# Why is CASSCF size consistent when RASSCF with the same orbitals is not?

I am treating $n$ identical Li₂ molecules, so far apart that they do not interact. Each contributes two active electrons and two active orbitals, $\sigma_g$ and $\sigma_u$. To shorten the expansion I replace the complete active space (CAS) by a restricted one (RAS): all $\sigma_g$ orbitals in RAS1, all $\sigma_u$ orbitals in RAS3, with at most two holes in RAS1 and two electrons in RAS3.

For one molecule this restriction removes nothing. Why, then, is the energy of $n$ molecules not $n$ times the energy of one? Which assumption of the CASSCF proof have I lost, and how large is the error? Would H₂ molecules in a dilute process gas have the same problem?

## Answer

You have lost the assumption that **the configuration space of the whole contains every product of fragment configurations**. Your limit counts holes over all molecules together, so two molecules cannot be doubly excited at once.

### Where the assumption enters

Take fixed nuclei, real orbitals and a spin-free Hamiltonian. At infinite separation $H=H_A+H_B$, where the two terms act on mutually orthogonal sets of orbitals and conserve the electron numbers $N_A$ and $N_B$. Let $\Psi_A$ and $\Psi_B$ be CASSCF states with energies $E_A$ and $E_B$. Let the inactive and active orbitals of $AB$ be the unions of those of the fragments, and let the active electron numbers add.

The CAS contains every distribution of the active electrons over the active orbitals. At fixed $N_A$ and $N_B$ its projector therefore factorises:

$$P=P_A\otimes P_B. \tag{1}$$

This is the assumption. It puts the antisymmetrised product $\Psi=\Psi_A\Psi_B$ inside the CAS. With $P_AH_A\Psi_A=E_A\Psi_A$, and likewise for $B$, it also gives

$$PH\Psi=(E_A+E_B)\Psi ,$$

so the energy is stationary in the configuration coefficients.

The orbital gradients are proportional to

$$\langle\Psi|[H,\hat E_{pq}-\hat E_{qp}]|\Psi\rangle,\qquad \hat E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}.$$

If $p$ and $q$ belong to one fragment, this is that fragment's own gradient, which is zero. If they belong to different fragments, the commutator changes $N_A$ and $N_B$, and its expectation value is zero again.

For open-shell fragments, couple the spin components with Clebsch–Gordan coefficients. The fragment operators above are spin-free, hence diagonal in the spin projection and independent of it, and both conclusions carry over.

Thus $\Psi$ is a stationary CASSCF solution with $E_{AB}=E_A+E_B$. It is the CASSCF minimum provided that no other solution lies lower.

Now impose your limit on the hole numbers $h_A$ and $h_B$. The product space allows $h_A\le2$ and $h_B\le2$ separately, whereas the RAS demands $h_A+h_B\le2$. The same holds for the particles, and (1) fails.

### A model of the molecules

Freeze the cores and give each molecule just the two valence orbitals $g=\sigma_g$ and $u=\sigma_u$. Both $H$ and the RAS projector conserve each molecule's electron number, spin and inversion parity. We can therefore work in the sector where every molecule is a two-electron gerade singlet, with the configurations $|g^2\rangle$ and $|u^2\rangle$.

Put the zero of energy at $|g^2\rangle$. In this basis one molecule has the Hamiltonian

$$H_1=\begin{pmatrix}0&K\\K&\Delta\end{pmatrix},$$

where $\Delta>0$ is the energy of $|u^2\rangle$ and $K>0$ is the exchange integral between $g$ and $u$. The lower eigenvalue, which is the correlation energy of one molecule, is

$$\varepsilon=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+K^2}. \tag{2}$$

Its eigenvector is proportional to $|g^2\rangle+t|u^2\rangle$, with $t=\varepsilon/K$.

The CAS solution for $n$ molecules is the product of these vectors and has energy $n\varepsilon$. A term in it with $k$ excited molecules has a coefficient proportional to $t^k$, and it has $2k$ holes and $2k$ particles. Your RAS keeps $k=0$ and $k=1$ and discards the rest.

### The energy without the assumption

What remains is the reference $|0\rangle$, with all molecules in $g^2$, and the $n$ states $|i\rangle$ with molecule $i$ in $u^2$. Their matrix elements are

$$\langle0|H|0\rangle=0,\qquad\langle0|H|i\rangle=K,\qquad\langle i|H|j\rangle=\Delta\,\delta_{ij}.$$

The combination $n^{-1/2}\sum_i|i\rangle$ couples to the reference with strength $\sqrt n\,K$. The $n-1$ combinations orthogonal to it decouple and stay at $\Delta$. The lowest root in the sector is therefore

$$E_{\rm RAS}=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+nK^2}. \tag{3}$$

This root is also stationary in the orbitals. The generator that mixes $g$ and $u$ on one molecule changes that molecule's parity, and a generator that mixes two molecules changes their electron numbers, so all gradients vanish. The results below refer to this symmetry-adapted RASSCF solution.

Define the size-consistency error as $\delta_n=E_{\rm RAS}-n\varepsilon$, and set $x=K/\Delta$. Using $\tfrac12\left(1-\sqrt{1+4y}\right)=-y+y^2-2y^3+\dots$ with $y=nx^2$ and $y=x^2$, we find for $4nx^2<1$

$$\delta_n=\Delta\left[n(n-1)x^4-2n(n^2-1)x^6+\dots\right]. \tag{4}$$

The terms in $x^2$ cancel, and the first correction is

$$\boxed{\delta_n^{\rm first}=n(n-1)\frac{K^4}{\Delta^3}}$$

or twice $K^4/\Delta^3$ for each pair of molecules.

### Why noninteracting pairs contribute

Treat the couplings $K$ as a perturbation $V$, and let $\omega_a$ be the unperturbed energy of configuration $a$. Since $V_{00}=0$, Rayleigh–Schrödinger theory gives $E^{(2)}=-nK^2/\Delta$ and

$$E^{(4)}=-\sum_{a,b,c\ne0}\frac{V_{0a}V_{ab}V_{bc}V_{c0}}{\omega_a\omega_b\omega_c}-E^{(2)}\sum_{a\ne0}\frac{V_{0a}^2}{\omega_a^2}.$$

The second term equals $+n^2K^4/\Delta^3$ in both the CAS and the RAS.

In the first term, $b$ must have two excited molecules, so $\omega_b=2\Delta$. Each pair can be reached in two ways and left in two ways, and each of these four paths contributes $-K^4/(2\Delta^3)$. The $n(n-1)/2$ pairs together give $-n(n-1)K^4/\Delta^3$.

In the CAS the two terms add to $nK^4/\Delta^3$, which is linear in $n$. The RAS lacks the quadruple excitations $b$, so the cancellation does not take place. The part left over is $\delta_n^{\rm first}$.

### A bound for every $n$

Equations (2) and (3) imply

$$|\varepsilon|\,(|\varepsilon|+\Delta)=K^2,\qquad |E_{\rm RAS}|\,(|E_{\rm RAS}|+\Delta)=nK^2 .$$

Subtract the second relation from $n|\varepsilon|\,(n|\varepsilon|+\Delta)$ and eliminate $K^2$ with the first. The difference is $n(n-1)\varepsilon^2$, and it factorises as $\delta_n(\Delta+n|\varepsilon|+|E_{\rm RAS}|)$. Hence

$$\delta_n=\frac{n(n-1)\,\varepsilon^2}{\Delta+n|\varepsilon|+|E_{\rm RAS}|}. \tag{5}$$

Because $|\varepsilon|<K^2/\Delta$, it follows that $0<\delta_n<\delta_n^{\rm first}$ for every $n\ge2$, whether or not the series (4) converges.

Setting $|E_{\rm RAS}|=n|\varepsilon|/2$ in the same two relations shows that half of the correlation energy is lost at

$$n_{1/2}=4+\frac{2\Delta}{|\varepsilon|}.$$

As $n\to\infty$, equation (3) gives $E_{\rm RAS}\sim-K\sqrt n$, so the correlation energy per molecule tends to zero.

### How large it is

For a model Li₂ unit, assume $\Delta$ = 5 eV and $K$ = 1 eV. The numbers that follow belong to this model. It has $x$ = 0.20 and $|\varepsilon|$ = 0.193 eV.

| $n$ | CAS correlation energy, magnitude (eV) | $\delta_n$ (eV) | $\delta_n^{\rm first}$ (eV) | Share of correlation energy lost (%) |
|---|---|---|---|---|
| 2 | 0.385 | 0.0129 | 0.0160 | 3.34 |
| 5 | 0.963 | 0.109 | 0.160 | 11.3 |
| 20 | 3.85 | 1.23 | 3.04 | 31.9 |
| 100 | 19.3 | 11.5 | 79.2 | 59.5 |

For two molecules the error is 12.9 meV. The first correction overestimates it by 24 %, and including the $x^6$ term gives 12.2 meV.

The series (4) converges for $n$ below $1/(4x^2)$ = 6.25. The last two rows lie beyond that value, and there $\delta_n^{\rm first}$ serves as an upper bound. Half of the correlation energy is lost at $n_{1/2}$ ≈ 56.

The exact error $\delta_n$ is compared below with its first correction and with the whole CAS correlation energy $n|\varepsilon|$, for $\Delta$ = 5 eV and $K$ = 1 eV. The first correction is close to $\delta_n$ only for a few molecules; it grows as $n(n-1)$ and eventually exceeds the correlation energy itself. The exact error instead bends over and approaches $n|\varepsilon|$ from below on the logarithmic scale, so in a large system the RAS loses almost all of the correlation energy.

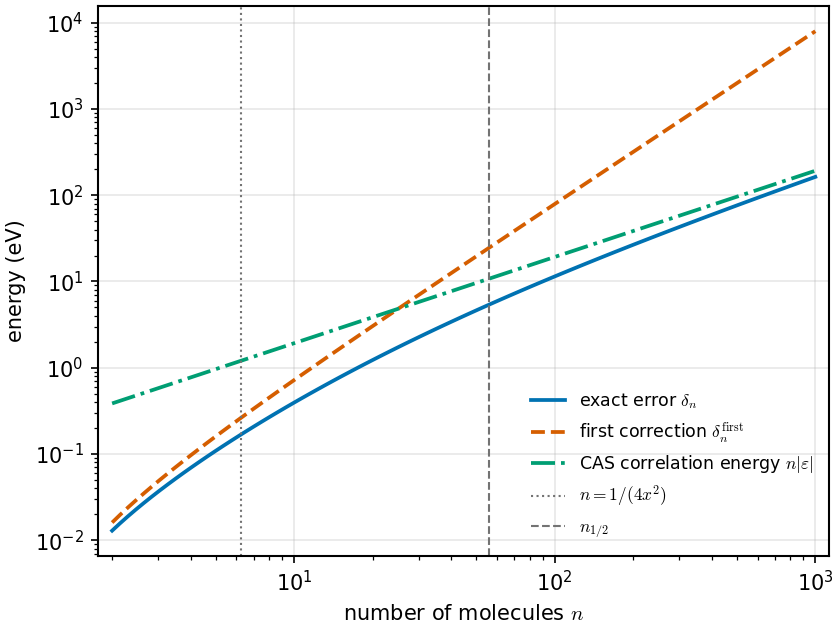

The derivation applies unchanged to noninteracting H₂ molecules with two orbitals each. For a model of that gas, assume $\Delta$ = 40 eV and $K$ = 5 eV. Two molecules then have an error of 17.9 meV, against a first correction of 19.5 meV, and $n_{1/2}$ ≈ 134.

### Restoring the assumption

No fixed global limit works for all $n$. The product state is the nondegenerate lowest state of its sector, and its term with all $n$ molecules excited has a nonzero coefficient, proportional to $t^n$. Any limit below $2n$ removes that term, so by the variational principle the energy in this sector lies above $n\varepsilon$.

Restrict each molecule separately instead. In a generalised active space (GAS) or an occupation-restricted multiple active space (ORMAS), make each molecule's $g$ and $u$ one subspace and fix its occupation at two electrons. This removes the configurations that move charge between molecules and keeps every product of fragment configurations. Equation (1) holds again, the orbital gradients vanish as before, and the product state is stationary with energy $n\varepsilon$.